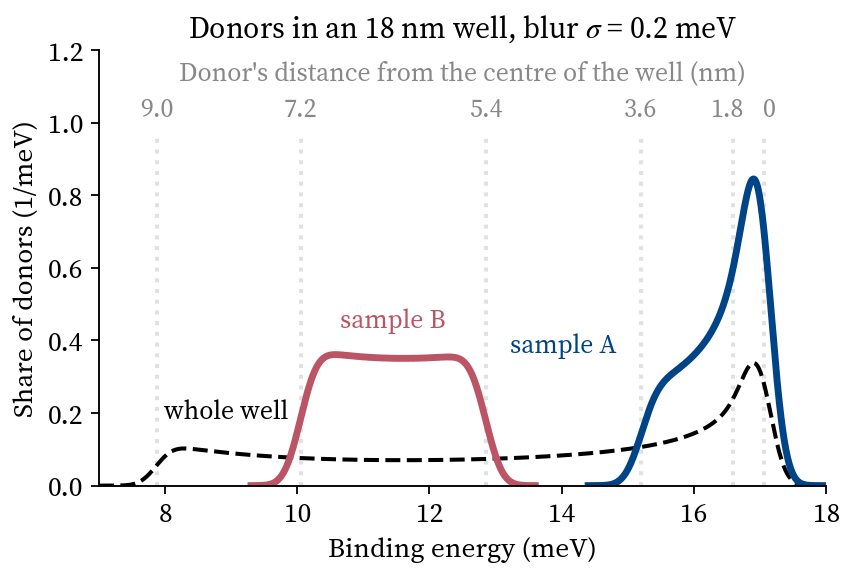

A grower who opens the dopant shutter for a few seconds knows where the donors were meant to go. Whether they stayed there is another matter, because dopants can diffuse or ride along with the growing surface. In a quantum well this affects the electronics directly: a donor's position sets its binding energy, and so how readily it gives up its electron at low temperature. The same dependence can be run backwards, from a distribution of energies to the donors' distances from the centre of the well.

The curves here come from a variational effective-mass calculation for a well with finite barriers and material constants close to those of CdTe. Samples A and B are model samples, each doped evenly within one range of distances from the centre. The dashed curve is the reference, a well doped evenly throughout. All three enclose the same area, as measured distributions must be scaled to do before they are compared.

**The width of the range comes from a ratio.** At a given energy, a sample and the reference contain donors at the same distance from the centre, so the factor that converts nanometres into millielectronvolts cancels. What remains is the share of donors per nanometre of distance. With distances running from 0 to 9 nm in the reference, the sample's donors occupy a range of width

$$w = 9\ \text{nm}\times\frac{h_\text{whole}}{h_\text{sample}},$$

where $h$ is the height of each curve at the same energy, read away from any edge of the sample's range that the reference does not share. In the middle of B's plateau the heights are about 0.07 and 0.35 per meV, which gives $w \approx 1.8$ nm. No theory of the binding energy was needed, only a reference well with the same energy scale and blur.

Now do the same for A at its peak. The answer can be checked on the blue curve's low-energy flank: the dotted line that cuts it carries the distance at which the doping stops.

**Location comes from the edges.** This step does need the calculated dotted lines. Two of them cut B's flanks about halfway up, and their labels give the smallest and largest distances of its donors from the centre. For A, the tall peak shows that the doping reaches the centre, but the shoulder on the left tells how far out it extends. The reference peaks at the same energy as A although its donors are spread evenly. Binding energy is greatest at the centre and changes there only with the square of the distance, so many positions crowd into a narrow range of energy.

That crowding also decides how well a layer can be located. Across B's 1.8 nm the binding energy changes by 2.8 meV, or about 1.6 meV/nm. An energy error of 0.2 meV, equal to the blur used here, therefore shifts an edge by only about 0.13 nm. Over the first 1.8 nm from the centre the change is just 0.45 meV. Taking it as quadratic, an error of 0.2 meV at the centre corresponds to

$$1.8\ \text{nm}\times\sqrt{0.2/0.45}\approx 1.2\ \text{nm}.$$

The same spectrometer is thus some nine times less sharp as a ruler at the centre than in B's range. To test whether dopants have moved, a trial layer placed off-centre is the better choice.

**Layer thickness needs the side as well.** The well is symmetric, so even perfect resolution reveals distance but not side. B could be a single layer 1.8 nm thick, on the left or on the right, or a pair of such layers sharing the donors in any proportion. A could be a layer that stops at the centre, or an evenly doped one centred there and twice as thick. The growth record, or a measurement in an electric field that makes the two sides unequal, has to settle which.

An absorption spectrum also needs one correction before this method applies. Its lines record transitions to excited states, whose energies and strengths can themselves vary with donor position, whereas the curves here count donors by binding energy alone.

The run behind this took 0.13 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
